# Thickness gain from oxidising through a shallow antimony layer

## The growth law

**Student:** A silicon wafer carries antimony in a delta-like layer at its surface, with an exponential tail below. Suppose the doped silicon oxidises faster. Why doesn't this wafer pull further and further ahead of an undoped one?

**Lecturer:** Because the reaction takes place at the interface between silicon and oxide, and that interface moves down, out of the antimony. Let $X(t)$ be the oxide thickness grown since $t=0$, with $X(0)=0$. Let $x$ be the depth below the original silicon surface, positive into the silicon. Each unit of oxide thickness consumes a thickness $b$ of silicon, with $b$ constant, so the interface sits at $x=bX$.

**Student:** And the rate?

**Lecturer:** I take the growth to be reaction-limited. The oxide thickness then grows at a rate $k$ that depends on the silicon at the interface and not on the oxide above it. I also take the rate profile to be frozen: the silicon that starts at depth $x$ has a fixed rate $k(x)$ when the interface arrives. For the exponential tail,

$$k(x)=k_0\left(1+a\,e^{-x/L}\right),\qquad a>0,$$

where $k_0$ is the rate on undoped silicon, $a$ is the fractional enhancement at the surface and $L$ is the decay length. Setting $x=bX$ gives the growth law

$$\frac{dX}{dt}=k_0\left(1+a\,e^{-bX/L}\right).$$

**Student:** You've dropped the delta-like part.

**Lecturer:** For now. I'll put it back as a thin spike once we have a formula that can hold it.

**Student:** What exactly is the gain? Two wafers can be compared at equal time or at equal thickness.

**Lecturer:** At equal time. The undoped wafer has thickness $k_0t$, under the same conditions and with the same $k_0$, so the gain is

$$\Delta X(t)=X(t)-k_0t.$$

The claim has two parts. The growth history is

$$k_0t=\frac Lb\ln\frac{e^{bX/L}+a}{1+a},$$

and the gain rises towards the finite value

$$\Delta X_\infty=\frac Lb\ln(1+a).$$

## First derivation: add up the time spent at each depth

**Student:** Before you derive it, let me try. The extra rate, relative to $k_0$, is $a\,e^{-x/L}$. I integrate it over depth, divide by $b$, and get $aL/b$. Where is your logarithm?

**Lecturer:** Your integral gives every slice of silicon the same weight. The extra oxide accumulates in time, and the interface spends less time in a fast slice. Let's count that time.

The right side of the growth law is positive, so $X$ increases steadily and we may treat $t$ as a function of $X$:

$$\frac{dt}{dX}=\frac{1}{k_0\left(1+a\,e^{-bX/L}\right)}.$$

Integrate from zero thickness to $X$, with $X'$ as the integration variable:

$$k_0t=\int_0^X\frac{dX'}{1+a\,e^{-bX'/L}}.$$

Multiply numerator and denominator by $e^{bX'/L}$:

$$k_0t=\int_0^X\frac{e^{bX'/L}}{e^{bX'/L}+a}\,dX'.$$

The derivative of the denominator is $(b/L)\,e^{bX'/L}$. The numerator is therefore $L/b$ times that derivative, and the integral is a logarithm:

$$k_0t=\frac Lb\Big[\ln\left(e^{bX'/L}+a\right)\Big]_0^X=\frac Lb\ln\frac{e^{bX/L}+a}{1+a}.$$

That is the first part of the claim.

**Student:** Now you need the gain at a given time, but this equation gives time at a given thickness.

**Lecturer:** Each point of the growth curve is a pair $(t,X)$, and the gain is the difference $X-k_0t$ for that pair. We may label the pair by either member. Write $X=(L/b)\ln e^{bX/L}$ and subtract:

$$\Delta X=\frac Lb\ln\frac{(1+a)\,e^{bX/L}}{e^{bX/L}+a}=\frac Lb\ln\frac{1+a}{1+a\,e^{-bX/L}}.$$

Since the rate is at least $k_0$, we have $X\ge k_0t$, so $X$ grows without bound. The exponential in the denominator tends to zero, and

$$\Delta X_\infty=\frac Lb\ln(1+a).$$

**Student:** I'd still like to see what was wrong with my integral.

**Lecturer:** During $dt$ the doped wafer gains $(k-k_0)\,dt$ of oxide over the undoped one. In that time the interface advances by $dx=bk\,dt$. Substituting $dt=dx/(bk)$ gives

$$\Delta X=\frac1b\int_0^{bX}\left[1-\frac{k_0}{k(x)}\right]dx.$$

Your integrand was $k/k_0-1$. The correct one is smaller by the factor $k_0/k$, which is the time per slice relative to undoped silicon. For the exponential profile this integral returns the logarithm we just found. Because $\ln(1+a)<a$ for $a>0$, your $aL/b$ is an upper bound. The two agree to first order in $a$.

**Student:** So a very large $a$ is partly wasted?

**Lecturer:** Differentiate the result: $d\Delta X_\infty/da=L/[b(1+a)]$. Each further increment of $a$ adds less than the one before, because the interface crosses the surface region faster.

## Second derivation: a linear equation in time

**Student:** That derivation turned the problem round and solved for time. Can you get the gain while keeping time as the independent variable?

**Lecturer:** Yes, with a change of variable that makes the growth law linear. Define

$$u(t)=e^{bX(t)/L},\qquad \nu=\frac{bk_0}{L}.$$

At the start $X=0$, so $u(0)=1$. By the chain rule,

$$\frac{du}{dt}=\frac bL\,u\,\frac{dX}{dt}=\frac{bk_0}{L}\,u\left(1+\frac au\right)=\nu(u+a).$$

The nonlinear exponential has become a constant source term $\nu a$.

**Student:** And now an integrating factor?

**Lecturer:** Right. Multiply by $e^{-\nu t}$ and move the term in $u$ to the left:

$$\frac{d}{dt}\left(u\,e^{-\nu t}\right)=\nu a\,e^{-\nu t}.$$

Integrate from $0$ to $t$ and use $u(0)=1$:

$$u\,e^{-\nu t}=1+a\left(1-e^{-\nu t}\right).$$

Take the logarithm and multiply by $L/b$. On the left, $(L/b)\ln u=X$ and $(L/b)\,\nu t=k_0t$, so the left side is already the gain:

$$\Delta X(t)=\frac Lb\ln\left[1+a\left(1-e^{-\nu t}\right)\right].$$

As $t\to\infty$ the exponential vanishes and $\Delta X_\infty=(L/b)\ln(1+a)$.

**Student:** The claim also included the growth history.

**Lecturer:** Multiply the solution by $e^{\nu t}$ to get $u=(1+a)\,e^{\nu t}-a$. Hence $e^{\nu t}=(u+a)/(1+a)$. Taking the logarithm, multiplying by $L/b$ and restoring $u=e^{bX/L}$ gives

$$k_0t=\frac Lb\ln\frac{e^{bX/L}+a}{1+a}.$$

**Student:** Isn't this the first derivation in disguise? You integrate once and find a logarithm both times.

**Lecturer:** They share the growth law, so they have to agree. The steps differ. The first adds reciprocal rates over thickness, and its logarithm comes from the integral. The second adds a source over time, and its logarithm comes from undoing the substitution. The difference has a consequence: each method survives the loss of an assumption that the other one needs.

## What each route assumes

**Student:** Start with what they share.

**Lecturer:** Both take a flat interface, a constant $b$, no oxide-thickness term in the rate, and $X(0)=0$. Both compare with an undoped wafer that grows at $k_0$. Beyond that, they divide as follows.

| Premise | First route | Second route |
|---|---|---|
| Rate positive at every depth | needed to write $t$ as a function of $X$ | needed for $X$ to keep growing |
| Exponential depth profile | used in the final integral | used in the first step, to make the equation linear |
| Constant amplitude $a$ | needed to separate $t$ from $X$ | can be relaxed |
| Constant decay length $L$ | part of the frozen profile | needed in the definition of $u$ |

**Student:** Show me the first route without an exponential.

**Lecturer:** Take any frozen, positive profile $k(x)$ for which $1-k_0/k$ has a finite integral over all depths, and for which the interface keeps advancing without bound. The time-per-slice argument gives

$$\Delta X_\infty=\frac1b\int_0^\infty\left[1-\frac{k_0}{k(x)}\right]dx.$$

This is where the delta-like part comes back. Let a spike of width $w$ at the surface replace the tail there, with a rate higher than the tail's. Below $w$ nothing changes. The gain rises by

$$\delta=\frac1b\int_0^w\left[\frac{k_0}{k_{\rm tail}(x)}-\frac{k_0}{k_{\rm spike}(x)}\right]dx<\frac wb,$$

because the first term in the bracket is below one and the second is positive. However fast the spike oxidises, it adds less than $w/b$.

**Student:** Then what if the whole antimony layer is squeezed into a true delta function? The dose stays finite.

**Lecturer:** Suppose the excess rate is proportional to the antimony concentration. A fixed dose then fixes the product $A=aL$, and

$$\Delta X_\infty=\frac Lb\ln\left(1+\frac AL\right).$$

For $L\to0$ this tends to zero, since $L$ falls faster than the logarithm rises. For $L\to\infty$ it tends to $A/b$, your first estimate. In this model a given dose yields more extra oxide when it is spread out.

**Student:** Now the second route. How can $a$ change if the profile is frozen?

**Lecturer:** We drop that part of the premise. Let the amplitude be a bounded, non-negative function $a(t)$ while $L$ stays fixed. The equation $du/dt=\nu[u+a(t)]$ is still linear, and the same integrating factor gives

$$\Delta X_\infty=\frac Lb\ln\left[1+\nu\int_0^\infty a(t)\,e^{-\nu t}\,dt\right].$$

If the amplitude decays as $a(t)=a\,e^{-rt}$, with $r>0$, the integral is elementary:

$$\Delta X_\infty=\frac Lb\ln\left(1+\frac{\nu a}{\nu+r}\right).$$

The first route stalls here, because $dt/dX$ would depend on both $t$ and $X$. For $r\to0$ we recover the frozen result.

**Student:** What if the dopant slows the oxidation instead?

**Lecturer:** Both derivations hold for $-1<a<0$. The rate is then at least $(1+a)k_0$, which is positive, so $X$ still grows without bound. The logarithm $\ln(1+a)$ is negative, and the gain becomes a finite loss.

**Student:** And the shared premise I trust least: the oxidant has to cross the oxide. Does the gain survive that?

**Lecturer:** Let's add a transport term and see. Take

$$\frac{dt}{dX}=\frac1{k(bX)}+\frac{2X}{B},$$

where $B$ is a constant, the same for both wafers. Write $G(X)$ for the reaction-limited gain at thickness $X$,

$$G(X)=\frac Lb\ln\frac{1+a}{1+a\,e^{-bX/L}}.$$

The first route showed that the integral of $1/k$ is $[X-G(X)]/k_0$. Let $X_0$ be the undoped thickness at the same time. Then

$$t=\frac{X-G(X)}{k_0}+\frac{X^2}{B}=\frac{X_0}{k_0}+\frac{X_0^2}{B}.$$

Collect the differences, using $X^2-X_0^2=(X-X_0)(X+X_0)$:

$$X-X_0=\frac{G(X)}{1+k_0(X+X_0)/B}.$$

The numerator stays below $\Delta X_\infty$ while the denominator grows without bound. The gain therefore shrinks to zero at long times. A lasting gain rests on the reaction-limited premise.

## A model antimony layer in numbers

**Student:** Put numbers in, so I can see how quickly it saturates.

**Lecturer:** These are parameters of a model, all assumed: a decay length $L$ of 4 nm, a surface enhancement $a$ of 3, a silicon consumption $b$ of 0.45 and an undoped rate $k_0$ of 0.01 nm/s. The saturated gain is 12.3 nm. Your first estimate, $aL/b$, would have given 26.7 nm. The reaction-limited growth law gives this history:

| Time (s) | Undoped oxide (nm) | Doped oxide (nm) | Gain (nm) |
|---|---|---|---|
| 600 | 6.0 | 14.0 | 8.0 |
| 1800 | 18.0 | 29.4 | 11.4 |
| 3600 | 36.0 | 48.2 | 12.2 |
| 7200 | 72.0 | 84.3 | 12.3 |

**Student:** When may I call the layer consumed? When the interface has moved by $L$?

**Lecturer:** Choose a fraction $f$ of the final gain and ask at what depth $x_f$ it is reached. From the gain as a function of thickness,

$$\ln(1+a)-\ln\left(1+a\,e^{-x_f/L}\right)=f\ln(1+a).$$

Solving for the depth gives

$$x_f=L\ln\frac{a}{(1+a)^{1-f}-1}.$$

For $f$ equal to 0.95, the model needs a consumed depth of 14.9 nm, which is more than three decay lengths. The interface gets there after 2150 s. The full gain is a limit, approached from below and not reached at any finite time.

**Student:** Is there a way to read the gain as a head start?

**Lecturer:** At late times $X$ approaches $k_0t+\Delta X_\infty=k_0(t+t_s)$, with $t_s=\Delta X_\infty/k_0$. The doped wafer behaves like an undoped one that started earlier by 1230 s. The two growth rates converge, and the doped wafer stays ahead.

**Student:** And the delta-like spike?

**Lecturer:** Assume a width $w$ of 0.5 nm and a constant rate there of 50 times $k_0$. The tail keeps its profile below the spike. The saturated gain becomes

$$\frac1b\left[w\left(1-\frac{k_0}{k_{\rm spike}}\right)+L\ln\left(1+a\,e^{-w/L}\right)\right],$$

which is 12.6 nm. The spike has added 0.27 nm, below its bound $w/b$ of 1.1 nm. In this model the tail supplies most of the gain.

**Student:** Then let me test the two premises you relaxed. First, the amplitude fades while the oxide grows.

**Lecturer:** Without the spike, and with an assumed decay rate $r$ of 0.001 per second, the saturated gain drops to 8.45 nm. The fading weakens the antimony's effect while the interface is still passing through the tail.

**Student:** Second, transport through the oxide.

**Lecturer:** Keep the amplitude frozen again and assume $B$ to be 5 nm²/s. After 7200 s the gain is 9.66 nm, compared with 12.3 nm for reaction-limited growth at the same time. It continues towards zero as the oxide thickens.

The gain $\Delta X$ is plotted against time for the frozen reaction-limited model and for each relaxed premise separately, all without the spike and with $L$ = 4 nm, $a$ = 3 (the initial value when the amplitude fades), $b$ = 0.45 and $k_0$ = 0.01 nm/s. Fading at $r$ = 0.001 per second lowers the plateau but leaves a lasting gain, whereas transport with $B$ = 5 nm²/s makes the gain pass through a maximum and then decline.

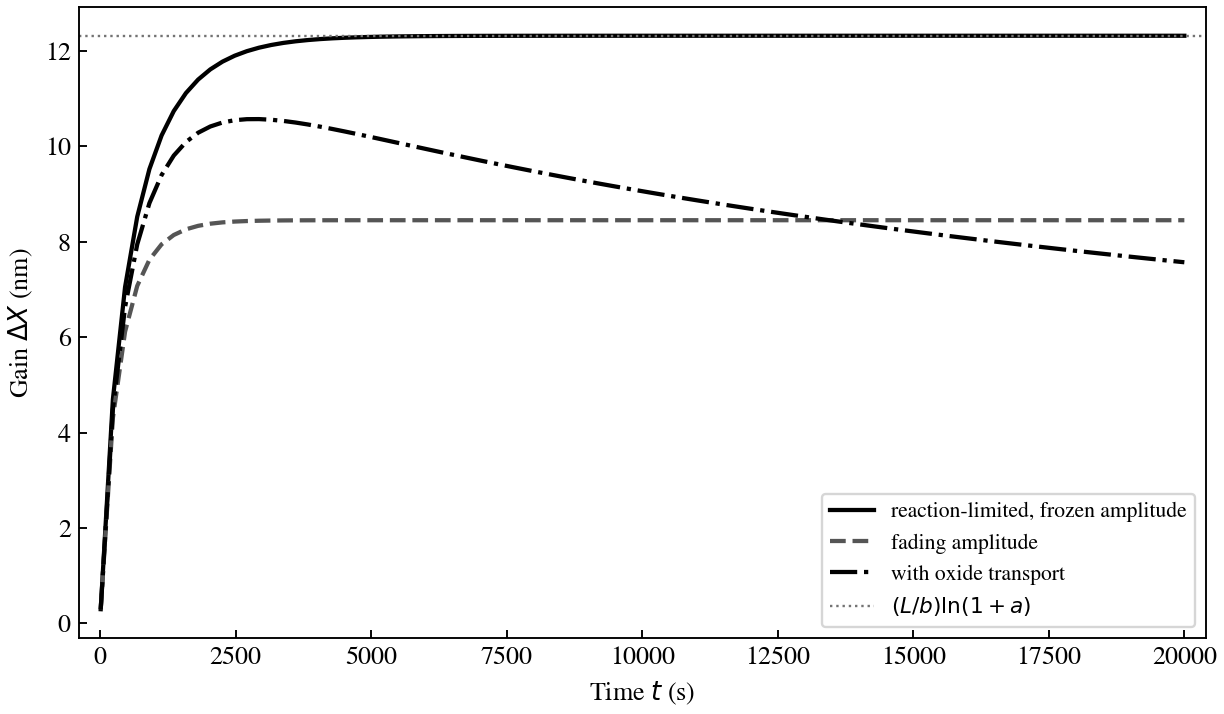

**Student:** So the logarithm belongs to the frozen exponential profile, and the permanence belongs to reaction-limited growth.

**Lecturer:** Yes. With both premises in place, the two routes give the same finite gain, $(L/b)\ln(1+a)$.